# Skyrmion Hall angle: does one spin density do both jobs?

A skyrmion pushed by a force $\mathbf F$ drifts at an angle $\theta$ to it. For a single magnetic lattice, a radius $R$ much larger than the wall width $\Delta$, and Gilbert damping $\alpha$, the Thiele equation gives

$$\tan\theta_1=\frac{2\Delta}{\alpha R}.$$

The assumption examined here is that **the same spin density sets both the sideways gyration and the friction**. We test it on a two-sublattice model of GdFeCo near angular momentum compensation.

## Step 1: find the assumption

Let sublattice $i$ have magnetization $M_i\mathbf m_i$, with $|\mathbf m_i|=1$, and spin density $s_i=M_i/\gamma_i$, with $\gamma_i>0$. With energy $U$ and equal damping $\alpha$ on both sublattices, the Gilbert equation reads

$$s_i\,\partial_t\mathbf m_i=\mathbf m_i\times\frac{\delta U}{\delta\mathbf m_i}+\alpha s_i\,\mathbf m_i\times\partial_t\mathbf m_i .$$

With one sublattice, $s_1$ multiplies both the left side and the damping term. It therefore cancels from their ratio, which is why $\tan\theta_1$ contains no spin density.

**Predict:** add a second sublattice locked antiparallel, $\mathbf m_1=\mathbf n$ and $\mathbf m_2=-\mathbf n$. Which terms subtract, and which add?

**Answer.** The left side is odd in $\mathbf m_i$, so its contributions subtract. The damping term contains $\mathbf m_i$ twice, so its contributions add. By the chain rule, the energy torques sum to $\mathbf n\times\delta U/\delta\mathbf n$. Hence

$$(s_1-s_2)\,\partial_t\mathbf n=\mathbf n\times\frac{\delta U}{\delta\mathbf n}+\alpha(s_1+s_2)\,\mathbf n\times\partial_t\mathbf n .$$

## Step 2: project on rigid translation

Let the texture move without deforming in a film of thickness $d$, uniform through that thickness. Then $\partial_t\mathbf n=-(\mathbf v\cdot\nabla)\mathbf n$. Take $\mathbf n\times$ the equation of motion, then the scalar product with $\partial_i\mathbf n$, and integrate over the film. With $\mathbf F=-\partial U/\partial\mathbf X$ for a skyrmion at $\mathbf X$, this gives

$$-G\,\hat{\mathbf z}\times\mathbf v-\eta\,\mathbf v+\mathbf F=0,$$

$$G=4\pi N d\,(s_1-s_2),\qquad \eta=\alpha d\,(s_1+s_2)\,\mathcal D .$$

Here $N=\frac{1}{4\pi}\int\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)\,d^2r$ and $\mathcal D=\int(\partial_x\mathbf n)^2d^2r$. The texture is taken as axisymmetric, so the friction is isotropic.

**Predict:** put $\mathbf F$ along $x$. What is $v_y/v_x$?

**Answer.** The $y$ component reads $-Gv_x-\eta v_y=0$, so $v_y/v_x=-G/\eta$. With $\theta$ measured clockwise from the force, seen from $+z$, this is $\tan\theta=G/\eta$.

## Step 3: evaluate the texture

Let $\mathbf n$ point up in the core and down outside, with its in-plane azimuth equal to the position azimuth plus a constant. Then $N=1$. For the polar angle $\vartheta(r)$ assume the profile

$$\tan\frac{\vartheta}{2}=\frac{\sinh(r/\Delta)}{\sinh(R/\Delta)},\qquad R\gg\Delta .$$

Averaging over directions gives

$$\mathcal D=\pi\int_0^\infty\left(\vartheta'^2+\frac{\sin^2\vartheta}{r^2}\right)r\,dr .$$

Near the wall, $\vartheta'\simeq\sin\vartheta/\Delta$ and $\int\sin^2\vartheta\,dr\simeq2\Delta$. Setting $r=R$ in the slowly varying factors yields

$$\mathcal D\simeq2\pi\left(\frac R\Delta+\frac\Delta R\right)\simeq\frac{2\pi R}{\Delta}.$$

The deflection is therefore

$$\tan\theta=\frac{2\Delta}{\alpha R}\,\kappa,\qquad \kappa=\frac{s_1-s_2}{s_1+s_2}.$$

## Step 4: extract the first correction

Write $q=s_2/s_1$. The single-lattice result is the case $q=0$.

**Predict:** what is the term linear in $q$? Is it $-q$, because gyration is lost?

**Answer.** It is twice that:

$$\kappa=\frac{1-q}{1+q}=1-2q+O(q^2).$$

One $-q$ comes from the lost gyration, the other from the added friction.

## Step 5: size it near compensation

Angular momentum compensation means $s_1=s_2$, or $q=1$. For the model, assume $q=0.9$, $\alpha=0.02$, $\Delta=5$ nm and $R=50$ nm.

**Predict:** can you stop at the linear term?

**Answer.** No. The first correction is $-2q=-1.80$, which would make $\kappa$ negative although $s_1>s_2$. The full ratio is needed:

| Quantity | One spin density | Two sublattices |
|---|---|---|
| Factor $\kappa$ | 1 | 0.0526 |
| $\tan\theta$ | 10.0 | 0.526 |
| $\theta$ (degrees) | 84.3 | 27.8 |

In this model, dropping the assumption lowers $\tan\theta$ by 94.7 per cent.

**Last prediction:** what happens as $s_2$ passes through $s_1$?

**Answer.** $G$ passes through zero and changes sign, while $\eta$ stays positive. The skyrmion moves along the force at compensation and deflects to the opposite side beyond it. Inserting the net density $s_1-s_2$ into both terms of the single-lattice equation would miss this, because it would cancel again. That equation can be kept if its damping is replaced by

$$\alpha_{\rm eff}=\alpha\,\frac{s_1+s_2}{s_1-s_2}\qquad(s_1\ne s_2).$$

The deflection angle $\theta$ is plotted against $q=s_2/s_1$, with $\alpha=0.02$, $\Delta=5$ nm and $R=50$ nm held fixed. With the full $\kappa$ it starts at the single-lattice value, falls steeply near compensation and changes sign at $q=1$. Stopping at the linear term puts the sign change at $q=1/2$ instead.

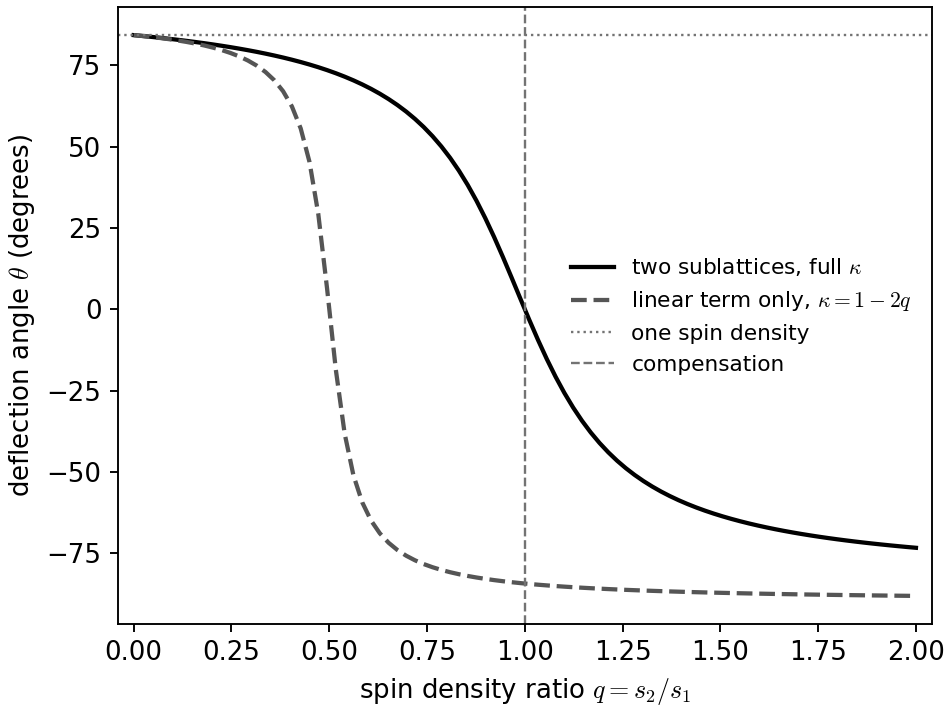

